Two panels show the same transistor at two moments, calculated for a steady gate voltage plus a small 3 GHz signal. At the top of each, a gate lies over an insulator and a 10 µm channel, with grounded source and drain at the channel's ends. Below, a yellow curve plots electron density along the channel on a grid. A black line marks the steady density; yellow shading above it means extra electrons, blue below it missing ones.

In (a), the gate signal peaks. The curve starts five squares up at each end, plunges through the black line just over 2 µm in, and runs slightly below it across the middle. In (b), a quarter cycle later, the gate signal is zero. The ends are back on the line, but a rounded hump stands just over 1 µm inside each.

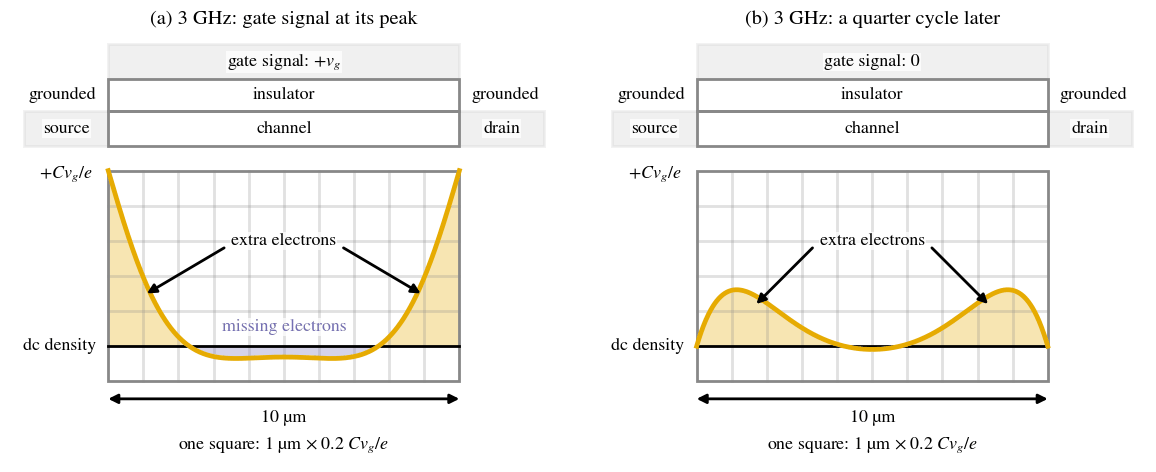

Electrons enter only from the ends, so the middle lags behind: its shortage in (a) is left from when the signal was negative.

How late is the total charge? In each panel, count yellow squares and subtract blue. The two totals match within counting error. A sine wave with equal values a quarter cycle apart peaks halfway between them, so the charge peaks one-eighth of a cycle after the signal. One cycle lasts 333 ps; the delay is about 42 ps.